\section*{Solution key: the modulus a porous low-$k$ film can keep}

\subsection*{Question (25 marks)}

A pure-silica zeolite low-$k$ film is modelled as a dense silica matrix with empty pores. The porosity $P$ is the volume fraction of all pores, those inside the crystallites and those between them. The matrix has bulk modulus $K_m$, shear modulus $G_m$, Young's modulus $E_m$ and relative permittivity $k_m$. The film has the effective values $K$, $G$, $E$ and $k$.

\begin{enumerate}
\item[(a)] Bound the elastic energy of the film from above by means of a constant polarisation stress in the pores. [6]
\item[(b)] Deduce the upper bound on $K$. [3]
\item[(c)] Show that an assemblage of composite spheres reaches this bound. [4]
\item[(d)] Bound $G$, and show that $E/E_m\le(1-P)/(1+P)$ for a matrix of assumed Poisson ratio $0.2$. [5]
\item[(e)] Find the least porosity with which the film can have a prescribed permittivity $k$. [4]
\item[(f)] Combine the results into a limit on $E$ at given $k$, and decide whether a film with $k\le 2.2$ and $E\ge 30$ GPa is possible. [3]
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The matrix is a homogeneous, isotropic, linear elastic and linear dielectric continuum with $K_m>0$, $G_m>0$ and $k_m>1$. Strains are small and fields are static.
\item The pores have zero stiffness and relative permittivity 1.
\item The structure is periodic with a cell $Y$ of any size and content. Angle brackets denote the average over $Y$. The function $\chi$ equals 1 in the pores and 0 in the matrix, so that $\langle\chi\rangle=P$ with $0\le P<1$.
\item The effective stiffness and the effective permittivity are isotropic. The film is described by these effective constants.
\end{enumerate}

A colon denotes the double contraction, $\mathbf a:\mathbf b=a_{ij}b_{ij}$, and $\mathbf I$ is the unit tensor. For a prescribed mean strain $\bar{\mathbf e}$ the theorem of minimum potential energy defines the effective energy density
\begin{equation}
W(\bar{\mathbf e})=\inf_{\mathbf v}\Big\langle \tfrac12\,\mathbf e:\mathbf C:\mathbf e\Big\rangle ,\qquad
\mathbf e=\bar{\mathbf e}+\mathbf e',\qquad \mathbf e'=\mathrm{sym}\,\nabla\mathbf v ,
\label{eq:W}
\end{equation}
where $\mathbf v$ is periodic and $\mathbf C=(1-\chi)\mathbf C_m$. By premise 4,
\begin{equation}
W(\bar{\mathbf e})=\tfrac12K(\mathrm{tr}\,\bar{\mathbf e})^2+G\,\bar{\mathbf e}_d:\bar{\mathbf e}_d ,
\label{eq:iso}
\end{equation}
where $\bar{\mathbf e}_d$ is the deviatoric part of $\bar{\mathbf e}$.

\subsection*{(a) Upper bound on the energy}

Let $\boldsymbol\tau$ be any constant symmetric tensor. Since $\mathbf C_m$ is positive definite,
\begin{equation}
0\le\tfrac12(\mathbf C_m\mathbf e-\boldsymbol\tau):\mathbf C_m^{-1}:(\mathbf C_m\mathbf e-\boldsymbol\tau)
=\tfrac12\mathbf e:\mathbf C_m:\mathbf e-\boldsymbol\tau:\mathbf e+\tfrac12\boldsymbol\tau:\mathbf C_m^{-1}:\boldsymbol\tau .
\label{eq:square}
\end{equation}
Multiply by $\chi$, average, and use the result to replace the energy that the pores lack. For every admissible $\mathbf e$,
\begin{equation}
\Big\langle\tfrac12\mathbf e:\mathbf C:\mathbf e\Big\rangle\le
\Big\langle\tfrac12\mathbf e:\mathbf C_m:\mathbf e\Big\rangle-\langle\chi\,\boldsymbol\tau:\mathbf e\rangle+\tfrac12P\,\boldsymbol\tau:\mathbf C_m^{-1}:\boldsymbol\tau .
\label{eq:pol}
\end{equation}
The inequality survives when both sides are minimised over $\mathbf v$: the minimiser of the right side is an admissible trial field for the left side. The right side now contains a homogeneous stiffness, so its minimum can be found mode by mode.

Because $\langle\mathbf e'\rangle=0$, the part that depends on $\mathbf v$ is
\begin{equation}
J=\Big\langle\tfrac12\mathbf e':\mathbf C_m:\mathbf e'\Big\rangle-\langle\chi\,\boldsymbol\tau:\mathbf e'\rangle .
\end{equation}
Expand $\mathbf v$ and $\chi$ in Fourier series with wavevectors $\mathbf q$ and coefficients $\hat{\mathbf v}_q$ and $\hat\chi_q$. Put $\mathbf n=\mathbf q/|\mathbf q|$ and $\mathbf a_q=i|\mathbf q|\hat{\mathbf v}_q$. The strain coefficient is then $\mathrm{sym}(\mathbf a_q\otimes\mathbf n)$. With the Lam\'e constant $K_m-\tfrac23G_m$, its energy form is
\begin{equation}
\big(K_m-\tfrac23G_m\big)|\mathbf n\cdot\mathbf a_q|^2+G_m\big(|\mathbf a_q|^2+|\mathbf n\cdot\mathbf a_q|^2\big)
=\mathbf a_q^*\cdot\mathbf A\,\mathbf a_q ,
\end{equation}
\begin{equation}
\mathbf A=M\,\mathbf n\otimes\mathbf n+G_m(\mathbf I-\mathbf n\otimes\mathbf n),\qquad M=K_m+\tfrac43G_m .
\label{eq:A}
\end{equation}
Parseval's theorem gives
\begin{equation}
J=\sum_{\mathbf q\ne0}\Big[\tfrac12\mathbf a_q^*\cdot\mathbf A\,\mathbf a_q-\mathrm{Re}\big(\hat\chi_q^*\,\boldsymbol\tau\mathbf n\cdot\mathbf a_q\big)\Big].
\end{equation}
Each term is smallest at $\mathbf a_q=\hat\chi_q\mathbf A^{-1}\boldsymbol\tau\mathbf n$. This choice satisfies $\mathbf a_{-q}=-\mathbf a_q^*$, the condition for a real displacement. The two projectors in \eqref{eq:A} are orthogonal, so $\mathbf A$ is inverted by inverting its two coefficients, and
\begin{equation}
J_{\min}=-\tfrac12\sum_{\mathbf q\ne0}|\hat\chi_q|^2g(\mathbf n),\qquad
g(\mathbf n)=\frac{(\mathbf n\cdot\boldsymbol\tau\mathbf n)^2}{M}+\frac{|\boldsymbol\tau\mathbf n|^2-(\mathbf n\cdot\boldsymbol\tau\mathbf n)^2}{G_m}.
\label{eq:g}
\end{equation}
The weights have a fixed sum. Since $\chi^2=\chi$,
\begin{equation}
\sum_{\mathbf q\ne0}|\hat\chi_q|^2=\langle\chi^2\rangle-\langle\chi\rangle^2=P(1-P).
\label{eq:parseval}
\end{equation}
The energy bound is therefore
\begin{equation}
W(\bar{\mathbf e})\le\tfrac12\bar{\mathbf e}:\mathbf C_m:\bar{\mathbf e}-P\,\boldsymbol\tau:\bar{\mathbf e}+\tfrac12P\,\boldsymbol\tau:\mathbf C_m^{-1}:\boldsymbol\tau-\tfrac12\sum_{\mathbf q\ne0}|\hat\chi_q|^2g(\mathbf n).
\label{eq:master}
\end{equation}

\subsection*{(b) Bulk modulus}

Take $\bar{\mathbf e}=(\theta/3)\mathbf I$ and $\boldsymbol\tau=t\,\mathbf I$. Then $\boldsymbol\tau:\bar{\mathbf e}=t\theta$ and $\boldsymbol\tau:\mathbf C_m^{-1}:\boldsymbol\tau=t^2/K_m$. Moreover $g=t^2/M$ for every direction $\mathbf n$, so the sum follows from \eqref{eq:parseval} alone:
\begin{equation}
\tfrac12K\theta^2\le\tfrac12K_m\theta^2-Pt\theta+\tfrac12Pt^2\Big(\frac1{K_m}-\frac{1-P}{M}\Big).
\label{eq:bulkquad}
\end{equation}
The bracket is positive because $M>K_m$. The right side is least at $t=\theta/[1/K_m-(1-P)/M]$, which gives
\begin{equation}
K\le K_m-\frac{P}{1/K_m-(1-P)/M}.
\end{equation}
Inserting $M=K_m+\tfrac43G_m$ and bringing the terms to one denominator,
\begin{equation}
\boxed{\;K\le K_U(P)=\frac{4G_mK_m(1-P)}{4G_m+3PK_m}\;}
\label{eq:KU}
\end{equation}

\subsection*{(c) The composite-sphere assemblage reaches the bound}

Consider a spherical cell of outer radius $b$ with a concentric empty core of radius $a$, where $a^3/b^3=P$. Under radial loading, equilibrium in the shell requires a constant divergence of the displacement, so
\begin{equation}
u(r)=\alpha r+\frac{\beta}{r^2},\qquad
\sigma_{rr}(r)=3K_m\alpha-\frac{4G_m\beta}{r^3}.
\end{equation}
The core wall is free of traction, $\sigma_{rr}(a)=0$, hence $\beta=3K_m\alpha a^3/(4G_m)$. At the outer surface
\begin{equation}
\frac{u(b)}{b}=\alpha\Big(1+\frac{3K_mP}{4G_m}\Big),\qquad \sigma_{rr}(b)=3K_m\alpha(1-P).
\end{equation}
The ratio of surface traction to dilatation is
\begin{equation}
\frac{\sigma_{rr}(b)}{3u(b)/b}=\frac{K_m(1-P)}{1+3K_mP/(4G_m)}=K_U(P).
\label{eq:cell}
\end{equation}

Now fill $Y$ with scaled copies of this cell, all with the same ratio $a/b$. By Vitali's covering theorem disjoint spheres of unlimited smallness can cover $Y$ up to a set of zero volume. Choose $\alpha$ so that $u(b)/b=\theta/3$ in every cell. Add to the radial displacement the constant $(\theta/3)\mathbf c$, where $\mathbf c$ is the centre of the cell. The total displacement equals $(\theta/3)\mathbf x$ on each outer surface, so it is continuous and has mean strain $(\theta/3)\mathbf I$. In each core it is continued linearly, at no cost in energy.

Every outer surface carries the normal traction $s=K_U\theta$. For any periodic test displacement $\mathbf w$, the divergence theorem applied twice in each cell yields
\begin{equation}
\int_Y\boldsymbol\sigma:\nabla\mathbf w\,dV=\sum_{\rm cells}\oint s\,\mathbf n\cdot\mathbf w\,dS=s\int_Y\nabla\cdot\mathbf w\,dV=0 ,
\label{eq:weak}
\end{equation}
where $\mathbf n$ is here the outward normal. The stress is thus in equilibrium. Since the energy is convex, the field is a minimiser in \eqref{eq:W}.

The mean stress follows from $\int\boldsymbol\sigma\,dV=\oint\mathbf x\otimes s\,\mathbf n\,dS=s\mathbf I\,V$ in each cell of volume $V$. By \eqref{eq:weak} the strain fluctuation does no work on $\boldsymbol\sigma$, so
\begin{equation}
W=\tfrac12\langle\boldsymbol\sigma\rangle:\bar{\mathbf e}=\tfrac12s\theta=\tfrac12K_U\theta^2 .
\end{equation}
Any such assemblage with an isotropic effective stiffness therefore has $K=K_U(P)$.

\subsection*{(d) Shear modulus and Young's modulus}

Take $\bar{\mathbf e}=\gamma\mathbf d$ and $\boldsymbol\tau=t\mathbf d$ with $\mathbf d$ symmetric, traceless and normalised to $\mathbf d:\mathbf d=1$. Then $W=G\gamma^2$, $\boldsymbol\tau:\bar{\mathbf e}=t\gamma$ and $\boldsymbol\tau:\mathbf C_m^{-1}:\boldsymbol\tau=t^2/(2G_m)$.

By premise 4 the left side of \eqref{eq:master} keeps its value when $\mathbf d$ is rotated. The inequality may therefore be averaged over all rotations of $\mathbf d$. For fixed $\mathbf n$ this is the same as averaging over all directions of $\mathbf n$ at fixed $\mathbf d$. The isotropic averages
\begin{equation}
\overline{n_in_j}=\tfrac13\delta_{ij},\qquad
\overline{n_in_jn_kn_l}=\tfrac1{15}(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})
\end{equation}
give, for traceless $\mathbf d$,
\begin{equation}
\overline{|\mathbf d\mathbf n|^2}=\tfrac13,\qquad \overline{(\mathbf n\cdot\mathbf d\mathbf n)^2}=\tfrac2{15}.
\label{eq:avg}
\end{equation}
Hence $\overline g=t^2h$ with
\begin{equation}
h=\frac{2}{15M}+\frac1{5G_m}=\frac{B}{2G_m},\qquad B=\frac{6(K_m+2G_m)}{5(3K_m+4G_m)} ,
\end{equation}
and with \eqref{eq:parseval} the averaged inequality reads
\begin{equation}
G\gamma^2\le G_m\gamma^2-Pt\gamma+\frac{Pt^2}{4G_m}\big[1-(1-P)B\big].
\end{equation}
Here $B<1$, since $6K_m+12G_m<15K_m+20G_m$. The minimum lies at $t=2G_m\gamma/[1-(1-P)B]$, so
\begin{equation}
G\le G_U(P)=G_m\Big[1-\frac{P}{1-(1-P)B}\Big]=G_m\frac{(1-P)(1-B)}{1-(1-P)B}.
\label{eq:GU}
\end{equation}

Young's modulus obeys
\begin{equation}
\frac1E=\frac1{9K}+\frac1{3G},
\label{eq:E}
\end{equation}
so it increases with both $K$ and $G$. It is bounded from above by the value formed with $K_U$ and $G_U$.

From here on the matrix has the Poisson ratio $\nu_m=0.2$, an assumed parameter of the model. Then
\begin{equation}
\frac{K_m}{G_m}=\frac{2(1+\nu_m)}{3(1-2\nu_m)}=\frac43 .
\end{equation}
In \eqref{eq:KU} this gives $3PK_m=4PG_m$, hence $K_U/K_m=(1-P)/(1+P)$. In \eqref{eq:GU} it gives $B=1/2$, hence $G_U/G_m=(1-P)/(1+P)$. Both moduli carry the same factor, and by \eqref{eq:E} so does Young's modulus:
\begin{equation}
\boxed{\;\frac{E}{E_m}\le\frac{1-P}{1+P}\;}
\label{eq:EU}
\end{equation}

\subsection*{(e) Least porosity for a prescribed permittivity}

Write $\mathbf F=\mathbf F_0-\nabla\phi$ for the electric field, with mean $\mathbf F_0$ and periodic $\phi$. Dirichlet's principle defines the effective permittivity, after division by the vacuum permittivity, through
\begin{equation}
\tfrac12kF_0^2=\min_\phi\Big\langle\tfrac12|\mathbf F|^2+\tfrac12(1-\chi)(k_m-1)|\mathbf F|^2\Big\rangle .
\end{equation}
A lower bound is now wanted, so the pore permittivity 1 serves as the homogeneous reference. For any constant vector $\mathbf p$, completing the square gives
\begin{equation}
\tfrac12(k_m-1)|\mathbf F|^2\ge\mathbf p\cdot\mathbf F-\frac{|\mathbf p|^2}{2(k_m-1)} .
\end{equation}
Insert this in the matrix. The Fourier coefficients of $-\nabla\phi$ have the form $f_q\mathbf n$, and those of $1-\chi$ are $-\hat\chi_q$ for $\mathbf q\ne0$. Minimising $\tfrac12|f_q|^2-\mathrm{Re}(\hat\chi_q^*\,\mathbf p\cdot\mathbf n\,f_q)$ for each mode contributes $-\tfrac12|\hat\chi_q|^2(\mathbf p\cdot\mathbf n)^2$.

Choose $\mathbf p=p\,\mathbf F_0/F_0$ and average over all directions of $\mathbf F_0$, as premise 4 permits. Then $(\mathbf p\cdot\mathbf n)^2$ becomes $p^2/3$, and with \eqref{eq:parseval}
\begin{equation}
\tfrac12kF_0^2\ge\tfrac12F_0^2+(1-P)pF_0-\tfrac12(1-P)p^2\Big(\frac1{k_m-1}+\frac P3\Big).
\end{equation}
The right side is greatest at $p=F_0/[1/(k_m-1)+P/3]$, which gives the lower permittivity bound
\begin{equation}
k\ge k_L(P)=1+\frac{1-P}{1/(k_m-1)+P/3}.
\label{eq:kL}
\end{equation}
As $P$ grows, the numerator of the fraction falls and its denominator rises, so $k_L$ decreases. A film of permittivity $k$, with $1<k\le k_m$, must therefore have at least the porosity at which $k_L(P)=k$. Solving this linear equation for $P$,
\begin{equation}
\boxed{\;P\ge P_{\min}(k)=\frac{3(k_m-k)}{(k_m-1)(k+2)}\;}
\label{eq:Pmin}
\end{equation}

\subsection*{(f) Limit on the modulus, and the decision}

The right side of \eqref{eq:EU} decreases with $P$, so it is largest at the least permitted porosity. Substituting \eqref{eq:Pmin},
\begin{equation}
\boxed{\;\frac{E}{E_m}\le\frac{1-P_{\min}}{1+P_{\min}}=\frac{(k-1)(k_m+2)}{k_mk+5k_m-4k-2}\;}
\label{eq:cap}
\end{equation}
This is a necessary condition on the pair $(k,E)$. At $k=k_m$ it gives $E\le E_m$, and as $k\to1$ the limit on $E$ tends to zero. Since $P_{\min}$ falls as $k$ rises, the limit increases with $k$.

\paragraph{Numerical illustration.} For the model zeolite film assume a matrix permittivity $k_m=4.0$ and a matrix modulus $E_m=70$ GPa, together with the Poisson ratio $\nu_m=0.2$ assumed above. For the target $k=2.2$, equation \eqref{eq:Pmin} gives
\begin{equation}
P_{\min}=0.429 .
\end{equation}
At this porosity \eqref{eq:KU} and \eqref{eq:GU} give $K_U=15.6$ GPa and $G_U=11.7$ GPa. The limit on Young's modulus is
\begin{equation}
E\le 28.0\ \mathrm{GPa}.
\end{equation}
This lies below the required 30 GPa. A smaller $k$ lowers the limit further, so no film of this model meets $k\le 2.2$ and $E\ge 30$ GPa together.

A lower limit on the permittivity at the required modulus follows by reading the bounds in the opposite order. Equation \eqref{eq:EU} demands $P\le(E_m-E)/(E_m+E)=0.400$ at $E=30$ GPa, and \eqref{eq:kL} then demands $k\ge 2.29$. If only one requirement is changed, the permittivity has to be relaxed at least to this value, or the modulus lowered at least to 28.0 GPa.

The lines for the target $k=2.2$ and the required $E=30$ GPa cross just above the limit, and the required modulus meets the limit only at $k=2.29$. The curve is the limit \eqref{eq:cap} on Young's modulus as a function of the film permittivity, with $k_m=4.0$, $E_m=70$ GPa and $\nu_m=0.2$ held fixed; films of this model cannot lie above it.

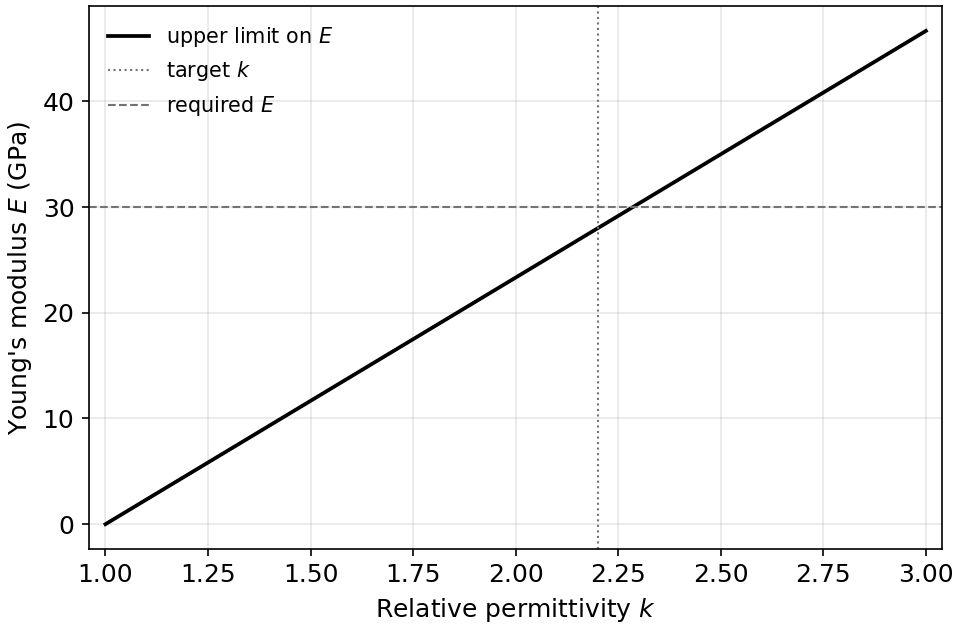

